\section*{How sampling errors of an implanted profile respond to changes}

\subsection*{Model and conventions}

A Monte Carlo code implants arsenic at normal incidence and fixed energy into thick amorphous SiO$_2$. It records the depth $x_i$, measured from the surface along its inward normal, of each ion that stops in the oxide. The run ends when $M=10000$ such depths have been collected. They are independent and follow one distribution with mean $R$ (the projected range), standard deviation $s>0$ (the straggle) and finite fourth moment. The kurtosis is used in its non-excess form,
\begin{equation}
b=\frac{\langle (x-R)^4\rangle}{s^4},
\end{equation}
so that a Gaussian has $b=3$. The model takes the assumed values $s=20$~nm and $b=3$. The estimates from the run are
\begin{equation}
\hat R=\frac1M\sum_{i=1}^{M}x_i,\qquad
\hat s^{\,2}=\frac1M\sum_{i=1}^{M}(x_i-\hat R)^2 .
\end{equation}

\subsection*{The two standard errors}

The variance of a sum of independent depths is the sum of their variances. Hence $\hat R$ has variance $Ms^2/M^2$, and its standard error is
\begin{equation}
\sigma_R=\frac{s}{\sqrt M}.
\label{eq:range}
\end{equation}

For the straggle, write $y_i=x_i-R$ and $\bar y=\hat R-R$. Expanding the square gives
\begin{equation}
\hat s^{\,2}=\frac1M\sum_{i=1}^{M}y_i^2-\bar y^{\,2}.
\end{equation}
The last term has mean $s^2/M$. Multiplied by $\sqrt M$, it still tends to zero in probability, so it drops out of the limit law. The first term is an average of $M$ independent values $y_i^2$, each with mean $s^2$ and variance
\begin{equation}
\langle y^4\rangle-s^4=(b-1)s^4 .
\end{equation}
By the central limit theorem, $\sqrt M(\hat s^{\,2}-s^2)$ tends to a normal variable of variance $(b-1)s^4$. Since
\begin{equation}
\hat s-s=\frac{\hat s^{\,2}-s^2}{\hat s+s}
\end{equation}
and the denominator tends to $2s$, the standard deviation is divided by $2s$. The asymptotic standard error of the straggle is therefore
\begin{equation}
\sigma_s=s\sqrt{\frac{b-1}{4M}} .
\label{eq:straggle}
\end{equation}
Here $\sigma_s$ means the standard deviation of the limiting normal law, divided by $\sqrt M$.

For the reference run, $\sigma_R=0.200$~nm and $\sigma_s=0.141$~nm.

\subsection*{The question}

Starting from the reference run each time, one condition is changed. In which direction, and by what factor, do $\sigma_R$ and $\sigma_s$ move?

\begin{enumerate}
\item[A.] The number of independent stopped ions is multiplied by $4$.
\item[B.] The oxide density is multiplied by $1.1$ at fixed composition. The model takes all path lengths between collisions to shrink in inverse proportion to density, while the deflections and energy losses along each history stay the same.
\item[C.] A different scattering model leaves $R$ and $s$ unchanged but gives the assumed kurtosis $b=6$, the value of a two-sided exponential distribution.
\item[D.] The list still holds $M$ depths, but they come from $M/2$ independent histories, each entered twice.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{A: both errors fall.} Independent deviations partly cancel in an average. More ions give more cancellation, both for the depths that determine $\hat R$ and for the squared deviations that determine $\hat s$. Both errors vary as $M^{-1/2}$, so four times as many ions halve them.

\textbf{B: both errors fall, but the relative errors stay put.} Every trajectory contracts towards its entry point by the same factor, and so do $R$ and $s$. The kurtosis is a ratio of lengths to the fourth power and does not change. Each error is a length and contracts with the profile. The ratios $\sigma_R/R$ and $\sigma_s/s$ are unaffected.

\textbf{C: the range error stays put and the straggle error rises.} The scatter of the depths themselves is still $s$ and the number of independent ions is still $M$; these two determine $\sigma_R$. The squared deviations keep their mean $s^2$, but they scatter more widely about it, because rare ions far from $R$ now carry more of the sum. The straggle is estimated from these squares, so it becomes less certain.

\textbf{D: both errors rise.} The second copy of a depth repeats the deviation of the first and cancels nothing. Entering every depth twice leaves both averages equal to those of the $M/2$ distinct histories. The run has the errors of half as many ions, although the length of its list suggests otherwise.

\subsection*{Prediction by calculation}

Let primes mark the changed run, with $M'$ the number of independent histories. Dividing each standard error by its reference value gives
\begin{equation}
\frac{\sigma_R'}{\sigma_R}=\frac{s'}{s}\sqrt{\frac{M}{M'}},\qquad
\frac{\sigma_s'}{\sigma_s}=\frac{s'}{s}\sqrt{\frac{M}{M'}}\,\sqrt{\frac{b'-1}{b-1}} .
\label{eq:ratios}
\end{equation}
The four changes enter as follows:
\begin{itemize}
\item A: $M'/M=4$, with $s'=s$ and $b'=b$.
\item B: $s'/s=1/1.1$, with $M'=M$ and $b'=b$.
\item C: $b'=6$, with $M'=M$ and $s'=s$.
\item D: $M'/M=1/2$, with $s'=s$ and $b'=b$.
\end{itemize}

\begin{center}
\begin{tabular}{lcccc}
\hline
Run & $\sigma_R$ (nm) & $\sigma_R'/\sigma_R$ & $\sigma_s$ (nm) & $\sigma_s'/\sigma_s$\\
\hline
Reference & 0.200 & 1 & 0.141 & 1\\
A: more ions & 0.100 & 0.500 & 0.0707 & 0.500\\
B: denser oxide & 0.182 & 0.909 & 0.129 & 0.909\\
C: higher kurtosis & 0.200 & 1 & 0.224 & 1.58\\
D: doubled entries & 0.283 & 1.41 & 0.200 & 1.41\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning in all four cases. In B, the relative straggle error $\sigma_s/s$ is 0.707\% before the change and 0.707\% after it.

Change C also reverses the order of the two errors. Their ratio is
\begin{equation}
\frac{\sigma_s}{\sigma_R}=\frac{\sqrt{b-1}}{2},
\end{equation}
which is below one for $b<5$ and above one for $b>5$. In the reference run the range is the less certain of the two quantities in nanometres; after change C it is the straggle.

Kurtosis $b$ is varied in the plot of the two standard errors, with $s=20$~nm and $M=10000$ held fixed. The straggle error rises with $b$ and crosses the constant range error between the reference value $b=3$ and the value $b=6$ of change C.

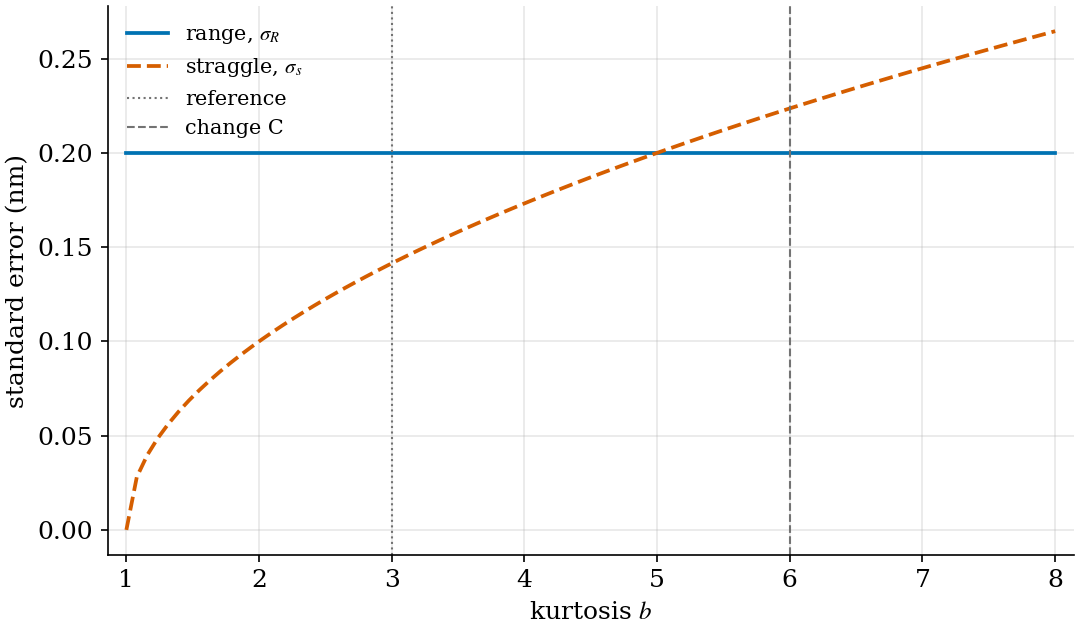

In D, inserting the list length $M$ into the error formulas would return the reference errors. The correct errors are larger by $\sqrt2$, because the formulas count independent histories.

\subsection*{Undoing change C with more ions}

How many ions restore the reference value of $\sigma_s$ after the kurtosis has risen? Setting $\sigma_s'=\sigma_s$ with $s'=s$ gives
\begin{equation}
\frac{M'}{M}=\frac{b'-1}{b-1}=2.50.
\end{equation}
The longer run also reduces the range error, which change C had left alone, to 0.126~nm. A run length chosen for the straggle must therefore follow the kurtosis, whereas one chosen for the range depends on $s$ and the required $\sigma_R$ through $M=s^2/\sigma_R^2$.